# Misfit-line density proportional to mesa width

A strained film on a square mesa relaxes by misfit lines that start at sources inside the mesa and run to its edges. If the sources have a fixed number per area, a wider mesa has a higher mean density of misfit lines, although its material is the same. This section derives the law

$$
\bar n_x=\bar n_y=\frac{\rho_s W}{2},
$$

where $W$ is the side of the mesa, $\rho_s$ is the areal density of sources, and $\bar n_x$, $\bar n_y$ are the mean linear densities of the two perpendicular sets of lines. It then derives the spread about this mean and shows which premise supplies each factor.

## Premises and conventions

The film lies on a (001) surface. The $x$ axis is along $[110]$ and the $y$ axis along $[1\bar10]$. The mesa occupies $0\le x\le W$, $0\le y\le W$, so its sides are parallel to the axes. The model has five premises.

1. **Lines.** Each misfit line is straight, lies in the interface, and is parallel to $x$ or to $y$.
2. **Sources.** Sources are scattered independently and uniformly, as a Poisson process with mean density $\rho_s$ per area. The value of $\rho_s$ is the same for every mesa width. The position $(X,Y)$ of a source is the point of the interface where its first piece of misfit line forms.
3. **One full-width line per source.** Each source emits one dislocation half-loop. The half-loop lays down a misfit line through $(X,Y)$, and its two threading arms glide in opposite directions until both leave through the mesa edges.
4. **Direction.** A source chooses the $x$ direction with probability $p$ and the $y$ direction with probability $1-p$, independently of its position and of the other sources. The symmetric case is $p=1/2$.
5. **No interaction.** Lines do not block, annihilate or multiply one another.

The subscript on a density names the direction of the lines, not the direction of the scan. To measure $n_x$, one scans across the mesa along $x=x_0$, from $y=0$ to $y=W$, counts the $N_x$ crossings with lines parallel to $x$, and divides by the scan length:

$$
n_x=\frac{N_x}{W}.
$$

Its dimension is inverse length. A bar denotes the mean over the random positions and directions of the sources.

## Counting the lines

Consider the strip between $y$ and $y+dy$. It has length $W$ and area $W\,dy$, so by premise 2 it contains on average $\rho_s W\,dy$ sources. By premise 4 a mean fraction $p$ of them emit lines parallel to $x$. By premises 3 and 5 each of these lines runs from $x=0$ to $x=W$, and therefore crosses the scan wherever $x_0$ lies. The mean number of crossings from the strip is

$$
d\bar N_x=p\,\rho_s W\,dy .
$$

Integration over the scan gives

$$
\bar N_x=\int_0^W p\,\rho_s W\,dy=p\,\rho_s W^2 ,
$$

and division by the scan length gives

$$
\bar n_x=\frac{\bar N_x}{W}=p\,\rho_s W .
$$

The same argument with the axes exchanged gives $\bar n_y=(1-p)\rho_s W$. For $p=1/2$,

$$
\boxed{\;\bar n_x=\bar n_y=\frac{\rho_s W}{2}\;}
$$

The mean number of sources grows as $W^2$, while the width across which their lines are distributed grows as $W$. The quotient leaves one factor of $W$.

A rectangular mesa identifies this factor. Let its sides be $L_x$ and $L_y$. The mean number of lines parallel to $x$ is $p\rho_sL_xL_y$, and they are distributed across the width $L_y$, so

$$
\bar n_x=p\,\rho_s L_x .
$$

The relevant dimension is the length of the mesa *along* the lines. A scan at one place collects lines from sources all along that length. The dimension across the lines cancels.

## Line density as length per area

An equivalent measure is the total length of lines per area. Let $\Lambda_x$ be the total length of all lines parallel to $x$, and let $N_x(x_0)$ be the number of them that cross the scan at $x_0$. A line contributes 1 to $N_x(x_0)$ for each $x_0$ that it covers, so

$$
\Lambda_x=\int_0^W N_x(x_0)\,dx_0 .
$$

Division by the mesa area gives

$$
\frac{\Lambda_x}{W^2}=\frac1W\int_0^W\frac{N_x(x_0)}{W}\,dx_0 .
$$

The length per area is thus the linear density averaged over scan positions. For full-width lines $N_x(x_0)$ does not depend on $x_0$, and the two measures agree for each arrangement of sources. The two sets together have the mean length per area

$$
\bar n_x+\bar n_y=\rho_sW .
$$

This sum is independent of $p$ and is twice the density of one set when $p=1/2$.

## Spread from mesa to mesa

The total number $N$ of sources on a mesa follows a Poisson distribution with mean $M=\rho_sW^2$. Given $N$, the number of lines parallel to $x$ is binomial. The probability of finding $k$ such lines is therefore

$$
P(N_x=k)=\sum_{N=k}^{\infty}\frac{e^{-M}M^N}{N!}\,
\frac{N!}{k!\,(N-k)!}\,p^k(1-p)^{N-k}.
$$

Setting $j=N-k$ separates the factors that depend on $k$:

$$
P(N_x=k)=e^{-M}\frac{(pM)^k}{k!}
\sum_{j=0}^{\infty}\frac{[(1-p)M]^j}{j!}.
$$

The sum equals $e^{(1-p)M}$, so

$$
P(N_x=k)=e^{-pM}\frac{(pM)^k}{k!}.
$$

This is a Poisson distribution with mean $pM$, in agreement with the strip count. Its variance equals its mean. Since $n_x=N_x/W$,

$$
\operatorname{Var}(n_x)=\frac{pM}{W^2}=p\,\rho_s .
$$

For $p=1/2$ the standard deviation and the relative spread are

$$
\sigma_n=\sqrt{\frac{\rho_s}{2}},\qquad
\frac{\sigma_n}{\bar n_x}=\frac1W\sqrt{\frac{2}{\rho_s}} .
$$

The absolute spread of the density does not depend on the mesa width. The mean grows in proportion to $W$, so the relative spread falls as $1/W$. The linear law describes the mean over many mesas of one width, and the root-mean-square deviation of a single mesa from it is $\sigma_n$.

The probability that a mesa has no misfit line at all is the probability that it has no source,

$$
P(N=0)=e^{-\rho_sW^2}.
$$

## The role of mesa orientation

Now rotate the mesa by $\pi/4$ about its normal, while the lines keep their directions. Place the origin at its centre and let $h=W/\sqrt2$ be half its diagonal. A line parallel to $x$ at height $y$ then has the length

$$
\ell(y)=2\bigl(h-|y|\bigr),\qquad |y|\le h .
$$

A strip at this height contains on average $\rho_s\ell(y)\,dy$ sources. The local mean density of lines parallel to $x$ is therefore $p\rho_s\ell(y)$, which is largest on the diagonal $y=0$ and vanishes at the corners $y=\pm h$. Its average over the full extent $2h$ is

$$
\langle \bar n_x\rangle=\frac{p\rho_s}{2h}\int_{-h}^{h}\ell(y)\,dy
=\frac{p\rho_sW^2}{2h}=\frac{p\rho_sW}{\sqrt2}.
$$

For $p=1/2$ this is $\rho_sW/(2\sqrt2)$. The proportionality to $W$ remains, but the coefficient $1/2$ belongs to a square whose sides are parallel to the lines.

## The role of full-width glide

Return to the aligned square, and replace premise 3 by a finite reach: each threading arm glides a distance $\lambda$ and stops, unless it meets an edge first. Consider one arm whose source lies a distance $s$ from the edge toward which the arm moves. The arm lays down a length $\min(s,\lambda)$. Since $s$ is uniform between 0 and $W$, the mean length for $\lambda\le W$ is

$$
a=\frac1W\left[\int_0^\lambda s\,ds+\int_\lambda^W\lambda\,ds\right]
=\lambda-\frac{\lambda^2}{2W}.
$$

The two arms of a half-loop contribute the mean length $2a$. With $p=1/2$ there are on average $\rho_s/2$ sources per area for each direction, so the mean length of lines per area in each direction is

$$
\bar n=\frac{\rho_s}{2}\,2a=\rho_s\left(\lambda-\frac{\lambda^2}{2W}\right),
\qquad \lambda\le W .
$$

At $\lambda=W$ this becomes $\rho_sW/2$. For $\lambda\ge W$ every arm reaches its edge, and the density stays at $\rho_sW/2$. In the opposite limit, $W\to\infty$ at fixed $\lambda$,

$$
\bar n\to\rho_s\lambda .
$$

The density then no longer depends on the mesa width, because the collection length is set by the reach of the arms and not by the edges.

The replacement of full-width glide by a finite reach is shown with $\bar n/(\rho_s\lambda)$ plotted against $W/\lambda$, for $p=1/2$ and fixed $\rho_s$ and $\lambda$. The two densities coincide up to $W=\lambda$. On wider mesas the finite-reach density falls below the linear law and approaches $\rho_s\lambda$.

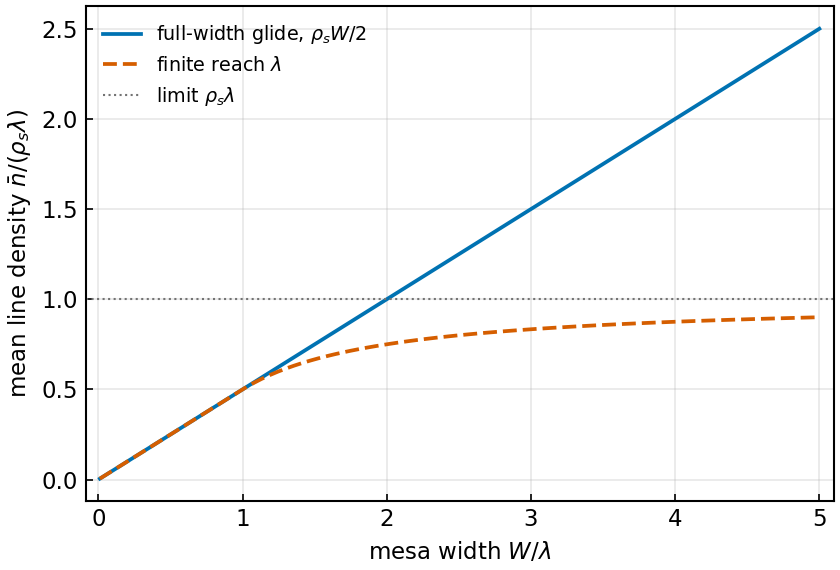

The same model gives the number of threading arms that remain. An arm stops inside the mesa if $s>\lambda$, which has the probability $1-\lambda/W$. Each source has two arms, so the mean remaining threading density, summed over both line directions, is

$$
\rho_{\mathrm{th}}=2\rho_s\left(1-\frac{\lambda}{W}\right),\qquad \lambda\le W .
$$

It vanishes at $\lambda=W$. Under the premises of the linear law, the sources therefore leave no threading arms in the mesa.

The number of mobile arms matters as well. If a source has a single arm that glides to one edge, the mean length of its line is

$$
\frac1W\int_0^W s\,ds=\frac W2 ,
$$

and the density in each direction is $\rho_sW/4$. The coefficient $1/2$ in the boxed result thus rests on lines that extend to both edges.

## The role of areal sources

Suppose that the mesa edges also carry sources, with a fixed mean number $\sigma_e$ per length of edge. Let each edge source emit one line perpendicular to its edge, running to the opposite edge. The edges $x=0$ and $x=W$ then emit on average $2\sigma_eW$ lines parallel to $x$. These lines are distributed across the width $W$ and add $2\sigma_e$ to the density. With areal and edge sources together,

$$
\bar n_x=\frac{\rho_sW}{2}+2\sigma_e .
$$

On a plot of $\bar n_x$ against $W$, areal sources determine the slope $\rho_s/2$, and edge sources determine the intercept $2\sigma_e$. Strict proportionality to $W$ follows when $\sigma_e=0$, which is the case of the original premises.

## Plastic strain

Let $b_e$ be the magnitude of the Burgers-vector component that lies in the interface and is perpendicular to the line. Assume that this component has the same magnitude and the misfit-relieving sign for every line. On a path across the mesa in the $y$ direction, the relative displacement of film and substrate changes by $b_e$ at each line parallel to $x$. After $N_x$ lines the accumulated displacement is $N_xb_e$. The magnitude of the plastic strain along $y$, averaged over the path, is this displacement divided by $W$:

$$
\delta_y=\frac{N_xb_e}{W}=b_en_x,\qquad
\bar\delta_y=\frac{b_e\rho_sW}{2}.
$$

Lines parallel to $x$ relieve misfit along $y$, and the mean relief grows in proportion to the mesa width.

## Numerical illustration: InGaAs on GaAs mesas

Take an InGaAs film on square GaAs mesas of side $W=$ 200 µm, with a source density $\rho_s=$ 10⁵ cm$^{-2}$. The five premises are taken to hold with $p=1/2$, and there are no edge sources.

The mean number of sources on a mesa is

$\rho_sW^2=$ 40.

Half of them, 20 on average, emit lines in each direction. The mean linear misfit density in each direction is

$\bar n_x=\bar n_y=\rho_sW/2=$ 1000 cm$^{-1}$.

Its reciprocal is 10 µm. The standard deviation from mesa to mesa is $\sqrt{\rho_s/2}=$ 224 cm$^{-1}$, which is 22 % of the mean.

For the plastic strain, take an assumed edge component $b_e=$ 0.2 nm. The model then gives

$\bar\delta_x=\bar\delta_y=b_e\rho_sW/2=$ 2.0 × 10⁻⁵.

A mesa of half the side, with the same source density, has half the mean misfit density, 500 cm$^{-1}$, and the same standard deviation.